How is the Kramers–Pasternack recursion for ⟨rᵏ⟩ derived, and for which k does it hold?

I want the radial moments of a one-electron atom without integrating products of Laguerre polynomials. In atomic units the relation I am trying to prove is

(k+1)(Z²/n²)⟨rᵏ⟩ − (2k+1)Z⟨rᵏ⁻¹⟩ + (k/4)[(2ℓ+1)² − k²]⟨rᵏ⁻²⟩ = 0.

How does it follow from the Schrödinger equation, with the boundary terms accounted for? If I put ℓ = 0 and k = −1 and drop the terms whose coefficients vanish, I get Z⟨r⁻²⟩ = 0, which cannot be true of a positive quantity. What went wrong? How do I get ⟨r⟩, ⟨r²⟩ and ⟨r⁻³⟩ from the relation? I would like to use it to find the radial width of the circular n = 50 state of rubidium.

Answer

The relation holds for every real k > −(2ℓ+1). Its left side is the integral of a total derivative, so it equals a boundary term, and that term vanishes under this condition. Your case ℓ = 0, k = −1 lies on the edge of the range, where the boundary term is finite and is set by the electron density at the nucleus. The recursion and the normalisation give ⟨r⁻¹⟩, ⟨r⟩ and ⟨r²⟩. To reach ⟨r⁻³⟩ you need one further input, ⟨r⁻²⟩, which is derived in section 7.

1. Premises and conventions

One electron, of mass mₑ and charge −e, moves in the Coulomb field of a point core of mass M and charge +Ze, with Z > 0. The motion obeys the nonrelativistic Schrödinger equation, with no spin-dependent terms and no external fields. After the centre of mass is separated, r is the distance between electron and core, and the mass in the equation is the reduced mass μ = mₑM/(mₑ + M).

Lengths are measured in units of

a = 4πε₀ħ²/(μe²) = a₀(1 + mₑ/M),

where a₀ is the Bohr radius, and energies in units of ħ²/(μa²). For an infinitely heavy core these are the ordinary atomic units. The Hamiltonian is then H = −½∇² − Z/r.

The state is a bound eigenstate of energy E < 0, with orbital quantum number ℓ and magnetic quantum number m. Write it as

ψ = [u(r)/r] Yℓm(θ, φ),

with a normalised spherical harmonic Yℓm. The radial function u is real, satisfies u(0) = 0, and is normalised by ∫u² dr = 1. All integrals run from 0 to ∞ unless other limits are given, and a prime means d/dr. The moments are

⟨rᵏ⟩ = ∫ rᵏ u² dr,

where k is any real number for which the integral converges. In particular ⟨r⁰⟩ = 1.

With the abbreviations L = ℓ(ℓ+1) and E = −κ²/2, κ > 0, the radial equation −½u″ + [L/(2r²) − Z/r]u = Eu becomes

u″ = f u,  with  f(r) = L/r² − 2Z/r + κ².  (1)

2. The form of the bound states

The proof needs the value of κ and the behaviour of u at the two ends of the range. Near r = 0 the two independent solutions of (1) behave as r^(ℓ+1) and r^(−ℓ), and the condition u(0) = 0 selects the first. So put

u = C r^(ℓ+1) e^(−κr) w(r),  w(0) = 1,  (2)

where C is the normalisation constant. The factor g = r^(ℓ+1) e^(−κr) has

g′/g = (ℓ+1)/r − κ,
g″/g = L/r² − 2κ(ℓ+1)/r + κ².

Inserting (2) in (1), the terms L/r² and κ² cancel, and what remains is

r w″ + 2(ℓ + 1 − κr) w′ + 2[Z − κ(ℓ+1)] w = 0.

For a power series w = Σ cⱼ rʲ with c₀ = 1, the coefficient of rʲ in this equation gives

(j+1)(j + 2ℓ + 2) cⱼ₊₁ = 2[κ(j + ℓ + 1) − Z] cⱼ.  (3)

Suppose the series does not terminate. Then the cⱼ have one sign from some j on, and cⱼ₊₁/cⱼ behaves as 2κ/j for large j. Comparison with the exponential series shows that w then grows faster than e^(3κr/2), so u cannot be normalised. The series must therefore stop at some degree nᵣ = 0, 1, 2, …, and by (3) this requires

κ = Z/n,  n = nᵣ + ℓ + 1,  E = −Z²/(2n²).  (4)

Thus w is a polynomial, and the radial probability density has the form

ρ(r) = u² = C² r^(2ℓ+2) e^(−2κr) w(r)².  (5)

The exponential makes each moment converge at infinity. Near the origin the integrand of ⟨rˢ⟩ behaves as C² r^(s+2ℓ+2), which is integrable when the exponent exceeds −1. Hence

⟨rˢ⟩ is finite if and only if s > −(2ℓ+3).  (6)

3. A linear equation for the density

The moments are linear in ρ, so we look for a linear differential equation obeyed by ρ itself. Differentiate ρ = u² twice and use (1):

ρ′ = 2uu′,
ρ″ = 2u′² + 2uu″ = 2u′² + 2fρ.

The term u′² is removed by differentiating once more, because its derivative is 2u′u″ = 2fuu′ = fρ′. Therefore

ρ‴ = 2fρ′ + 2f′ρ + 2fρ′,

that is,

ρ‴ = 4fρ′ + 2f′ρ.  (7)

This step used the form u″ = fu and made no use of the particular function f.

4. Turning the equation into a total derivative

The plan is to multiply (7) by rᵏ⁺¹ and move every derivative off ρ. To keep track of the boundary terms, collect them in advance into one function:

B(r) = rᵏ⁺¹ρ″ − (k+1)rᵏρ′ + k(k+1)rᵏ⁻¹ρ − 4rᵏ⁺¹fρ.  (8)

The derivatives of its four terms are, in order,

rᵏ⁺¹ρ‴ + (k+1)rᵏρ″,

−(k+1)rᵏρ″ − k(k+1)rᵏ⁻¹ρ′,

k(k+1)rᵏ⁻¹ρ′ + (k+1)k(k−1)rᵏ⁻²ρ,

−4(k+1)rᵏfρ − 4rᵏ⁺¹f′ρ − 4rᵏ⁺¹fρ′.

In the sum, the ρ″ terms of the first two lines cancel, and so do the ρ′ terms of the second and third lines. By (7), the term rᵏ⁺¹ρ‴ equals 4rᵏ⁺¹fρ′ + 2rᵏ⁺¹f′ρ. Its first part cancels the last term of the fourth line, and its second part cancels half of the f′ term. No derivative of ρ is left:

B′ = [(k+1)k(k−1)rᵏ⁻² − 4(k+1)rᵏf − 2rᵏ⁺¹f′] ρ.  (9)

Now insert the Coulomb form of f from (1), with f′ = −2L/r³ + 2Z/r². The two terms containing f become

−4(k+1)rᵏf = −4(k+1)L rᵏ⁻² + 8(k+1)Z rᵏ⁻¹ − 4(k+1)κ² rᵏ,

−2rᵏ⁺¹f′ = 4L rᵏ⁻² − 4Z rᵏ⁻¹.

Three powers of r appear in the bracket of (9), which is why the recursion has three terms. Their coefficients are

for rᵏ:  −4(k+1)κ²,

for rᵏ⁻¹:  8(k+1)Z − 4Z = 4(2k+1)Z,

for rᵏ⁻²:  k(k² − 1) − 4kL = −k[(2ℓ+1)² − k²].

The last line uses 4L + 1 = (2ℓ+1)². Dividing by −4 and setting κ = Z/n from (4), we have, at every r > 0 and for every real k,

−B′/4 = [(k+1)(Z²/n²)rᵏ − (2k+1)Z rᵏ⁻¹ + (k/4)((2ℓ+1)² − k²)rᵏ⁻²] ρ.  (10)

5. The boundary terms and the range of k

Integrate (10) from a small radius ε to infinity. By (5), each term of B is a sum of powers of r multiplied by e^(−2κr), so B vanishes at infinity. The integral of the left side of (10) is therefore B(ε)/4.

For the lower limit, note from (5) and (8) that each of the four terms of B is r^(k+2ℓ+1) e^(−2κr) times a polynomial. The leading coefficient is found by replacing ρ with C² r^(2ℓ+2) and f with L/r². The four terms then contribute C² times

(2ℓ+2)(2ℓ+1) − (k+1)(2ℓ+2) + k(k+1) − 4ℓ(ℓ+1).

The part independent of k is (2ℓ+2)(2ℓ) − 4ℓ(ℓ+1) = 0. The rest is −k(2ℓ+2) + k(k+1) = k(k − 2ℓ − 1). Hence, as ε → 0,

B(ε) = C² ε^(k+2ℓ+1) [k(k − 2ℓ − 1) + O(ε)].  (11)

If k > −(2ℓ+1), the power of ε is positive and B(ε) → 0. The same inequality says that k − 2 > −(2ℓ+3), so by (6) all three integrals on the right of (10) converge separately. Taking the limit gives the Kramers–Pasternack recursion:

(k+1)(Z²/n²)⟨rᵏ⟩ − (2k+1)Z⟨rᵏ⁻¹⟩ + (k/4)[(2ℓ+1)² − k²]⟨rᵏ⁻²⟩ = 0,  for k > −(2ℓ+1).  (12)

Nothing in the argument required k to be an integer. The range of validity is that of the premises: a bound state of definite n and ℓ, a nonrelativistic point-Coulomb Hamiltonian, and the stated inequality on k.

If k = −(2ℓ+1), the coefficient of rᵏ⁻² in (10) is zero, so that term is absent before we integrate. The other two integrals converge by (6). The power of ε in (11) is now zero, and B(ε) tends to 2(2ℓ+1)²C². The recursion is replaced by

−2ℓ(Z²/n²)⟨r^(−2ℓ−1)⟩ + (4ℓ+1)Z⟨r^(−2ℓ−2)⟩ = ½(2ℓ+1)²C².  (13)

If k < −(2ℓ+1), the moment ⟨rᵏ⁻²⟩ diverges while its coefficient is nonzero, and (12) has no meaning.

6. Going upward: ⟨r⁻¹⟩, ⟨r⟩ and ⟨r²⟩

Each k ≥ 0 lies in the allowed range for every ℓ.

For k = 0, the third coefficient in (12) vanishes and ⟨r⁻²⟩ is finite, so

(Z²/n²) − Z⟨r⁻¹⟩ = 0,

⟨r⁻¹⟩ = Z/n².  (14)

The mean potential energy is then −Z⟨r⁻¹⟩ = −Z²/n² = 2E, which is the virial theorem for a Coulomb bound state.

For k = 1, the third coefficient is [(2ℓ+1)² − 1]/4 = L, so

2(Z²/n²)⟨r⟩ − 3Z + L⟨r⁻¹⟩ = 0.

Inserting (14) gives 2(Z²/n²)⟨r⟩ = Z(3n² − L)/n², and so

⟨r⟩ = [3n² − ℓ(ℓ+1)]/(2Z).  (15)

For k = 2, the third coefficient is [(2ℓ+1)² − 4]/2 = 2L − 3/2, so

3(Z²/n²)⟨r²⟩ − 5Z⟨r⟩ + 2L − 3/2 = 0.

Inserting (15),

3(Z²/n²)⟨r²⟩ = (5/2)(3n² − L) − 2L + 3/2 = (3/2)(5n² + 1 − 3L),

and so

⟨r²⟩ = n²[5n² + 1 − 3ℓ(ℓ+1)]/(2Z²).  (16)

The coefficient of ⟨rᵏ⟩ is nonzero for k ≥ 0, so the process continues: each higher integer moment follows from the two below it.

7. The missing input: ⟨r⁻²⟩

At k = 0 the coefficient of ⟨r⁻²⟩ vanishes, and at k = −1 the coefficient of ⟨r⁻¹⟩ vanishes. The equations with integer k thus fall into two separate sets. Those with k ≥ 0 connect the powers −1, 0, 1, …, and their scale is fixed by ⟨r⁰⟩ = 1. Those with k ≤ −1 connect the powers −2, −3, …, and they are homogeneous, so they fix ratios of these moments and leave the common scale open.

To fix that scale, use the fact that r⁻² multiplies ℓ(ℓ+1) in the radial equation. The algebra leading to (3) and (4) did not need ℓ to be an integer. Replace ℓ by a real number λ > −½ and keep the degree nᵣ of the polynomial fixed. This gives a function

v = C r^(λ+1) e^(−qr) × (polynomial of degree nᵣ),  q = Z/(nᵣ + λ + 1),

which solves

v″ = [λ(λ+1)/r² − 2Z/r + q²] v.

We take the same constant C as in (2) and let the polynomial equal 1 at the origin. Its coefficients are continuous in λ by (3), and v = u when λ = ℓ. The function v is an auxiliary solution of the radial equation and need not describe a physical state.

Multiply the equation for v by u, multiply (1) by v, and subtract. The Coulomb terms cancel:

(uv′ − vu′)′ = [(λ(λ+1) − ℓ(ℓ+1))/r² + q² − κ²] uv.

The combination uv′ − vu′ vanishes exponentially at infinity. At the origin it is of order r^(ℓ+λ+1), and it vanishes there too. So the integral of the right side is zero. Use λ(λ+1) − ℓ(ℓ+1) = (λ − ℓ)(λ + ℓ + 1) and divide by λ − ℓ:

(λ + ℓ + 1) ∫ uv r⁻² dr = −[(q² − κ²)/(λ − ℓ)] ∫ uv dr.  (17)

Both integrals are finite sums of terms of the form

∫ rˢ e^(−(κ+q)r) dr = Γ(s+1)/(κ+q)^(s+1),

with s > −1, so both are continuous in λ. As λ → ℓ they tend to ⟨r⁻²⟩ and to 1. The difference quotient tends to the derivative of q² = Z²/(nᵣ + λ + 1)² at λ = ℓ, which is −2Z²/n³. Hence (2ℓ+1)⟨r⁻²⟩ = 2Z²/n³, or

⟨r⁻²⟩ = Z²/[n³(ℓ + ½)].  (18)

This is the Hellmann–Feynman theorem for the parameter ℓ, with the derivative taken at fixed nᵣ. It holds for all ℓ ≥ 0.

8. Going downward: ⟨r⁻³⟩, and the case of s states

The value k = −1 satisfies k > −(2ℓ+1) when ℓ ≥ 1. The first coefficient in (12) is then zero, the second term is +Z⟨r⁻²⟩, and the third coefficient is −[(2ℓ+1)² − 1]/4 = −L. So

Z⟨r⁻²⟩ = ℓ(ℓ+1)⟨r⁻³⟩.  (19)

This says that the mean Coulomb attraction Z/r² balances the mean centrifugal force ℓ(ℓ+1)/r³. With (18),

⟨r⁻³⟩ = Z³/[n³ ℓ(ℓ + ½)(ℓ + 1)],  for ℓ ≥ 1.  (20)

The third coefficient of (12) is nonzero for k = −1, −2, …, −2ℓ. These steps give in turn all the integer moments down to ⟨r^(−2ℓ−2)⟩, which by (6) is the last finite one.

For ℓ = 0, the moment ⟨r⁻³⟩ diverges, and k = −1 is the edge value. The equation that applies is (13), which reads

Z⟨r⁻²⟩ = C²/2.  (21)

The right side is the term missing from your calculation. You can also recover it by letting k approach −1 from above in (12). The region near the origin makes ⟨rᵏ⁻²⟩ grow as C²/(k+1), while its coefficient (k/4)(1 − k)(1 + k) goes to zero as −(k+1)/2. The product tends to −C²/2, so it cannot be dropped.

Combining (21) with (18) at ℓ = 0 gives C² = 4Z³/n³. For an s state u/r → C at the origin and the spherical harmonic is 1/√(4π), so

|ψ(0)|² = C²/(4π) = Z³/(πn³).

The edge case of the recursion thus yields the density of an s electron at the nucleus.

9. The radial width, and circular states

Define the radial width σ as the standard deviation of r, so that σ² = ⟨r²⟩ − ⟨r⟩². From (15) and (16),

4Z²σ² = 2n²(5n² + 1 − 3L) − (3n² − L)²
= 10n⁴ + 2n² − 6n²L − 9n⁴ + 6n²L − L².

The terms linear in L cancel, leaving

σ² = [n²(n² + 2) − ℓ²(ℓ+1)²]/(4Z²).  (22)

At fixed n the width decreases as ℓ increases. It is smallest at the largest value allowed by (4), ℓ = n − 1. A circular state is one with ℓ = |m| = n − 1; the radial moments do not depend on m, because m does not appear in (1).

For such a state L = n(n − 1). Then 3n² − L = n(2n + 1), and the numerator of (22) is n²[n² + 2 − (n − 1)²] = n²(2n + 1). Therefore

⟨r⟩ = n(2n + 1)/(2Z),
σ = n√(2n + 1)/(2Z),
σ/⟨r⟩ = 1/√(2n + 1).  (23)

For large n the width grows as n^(3/2) and the mean radius as n², so the relative width falls as 1/√(2n).

These results can be checked by direct integration. A circular state has nᵣ = 0, so w = 1, and (5) becomes

ρ = r^(2n) e^(−r/b)/[b^(2n+1) Γ(2n+1)],  b = n/(2Z).  (24)

Setting ρ′ = 0 puts the maximum of this density at r = 2nb = n²/Z. Its moments are

⟨rᵏ⟩ = bᵏ Γ(2n + k + 1)/Γ(2n + 1).

In particular ⟨r⟩ = (2n+1)b and ⟨r²⟩ = (2n+1)(2n+2)b². This gives σ² = (2n+1)b², in agreement with (23).

The same moments check the recursion for general k. They obey ⟨rᵏ⟩ = (2n + k)b⟨rᵏ⁻¹⟩, and Zb = n/2. Dividing the left side of (12) by ⟨rᵏ⁻²⟩ and putting 2ℓ + 1 = 2n − 1 gives

¼(2n + k − 1) [(k+1)(2n + k) − 2n(2k+1) + k(2n − 1 − k)].

On expanding the square bracket, the terms in nk, n, k² and k each cancel, so the expression is zero as (12) requires.

10. The circular n = 50 state of rubidium

Model the atom as one electron bound to a core made of the nucleus and all the other electrons. The core is assumed to be a structureless point charge with Z = 1, and its mass is taken as M = 85 amu. The numbers below are those of this model. Its unit of length is

a = a₀(1 + mₑ/M) = 0.052918 nm.

For n = 50 the circular state has ℓ = 49. Equations (15) and (16), with the unit of length restored, give

⟨r⟩ = 2525 a = 133.6 nm,

⟨r²⟩ = 6.43875 × 10⁶ a².

The variance, from their difference or directly from (22), is σ² = 63125 a². The density (24) peaks at n²a/Z = 132.3 nm, and integrating it from ⟨r⟩ − σ to ⟨r⟩ + σ gives a probability of 0.683 of finding the electron within one width of the mean radius.

The plot below shows the density (24) for n = 50 and Z = 1, with ⟨r⟩ and ⟨r⟩ ± σ marked, together with a Gaussian of the same mean and width. The two curves lie close together, so the two moments obtained from the recursion describe the radial distribution well. The exact density has a slightly longer tail at large r, and its maximum lies 1.3 nm inside the mean radius.

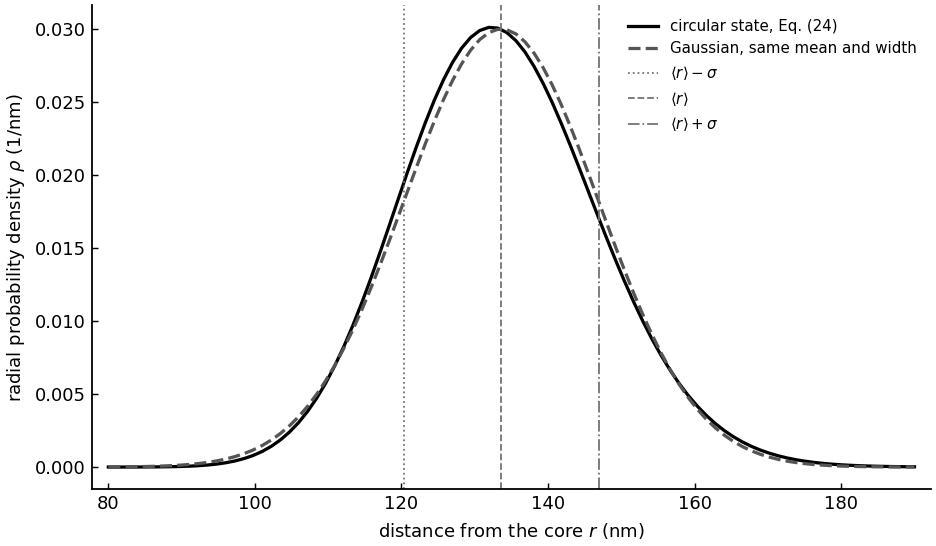

The relative width from (23) is σ/⟨r⟩ = 0.0995. The electron's radial distribution is thus centred at 133.6 nm, with a width of about a tenth of that radius:

σ = 251.2 a = 13.3 nm.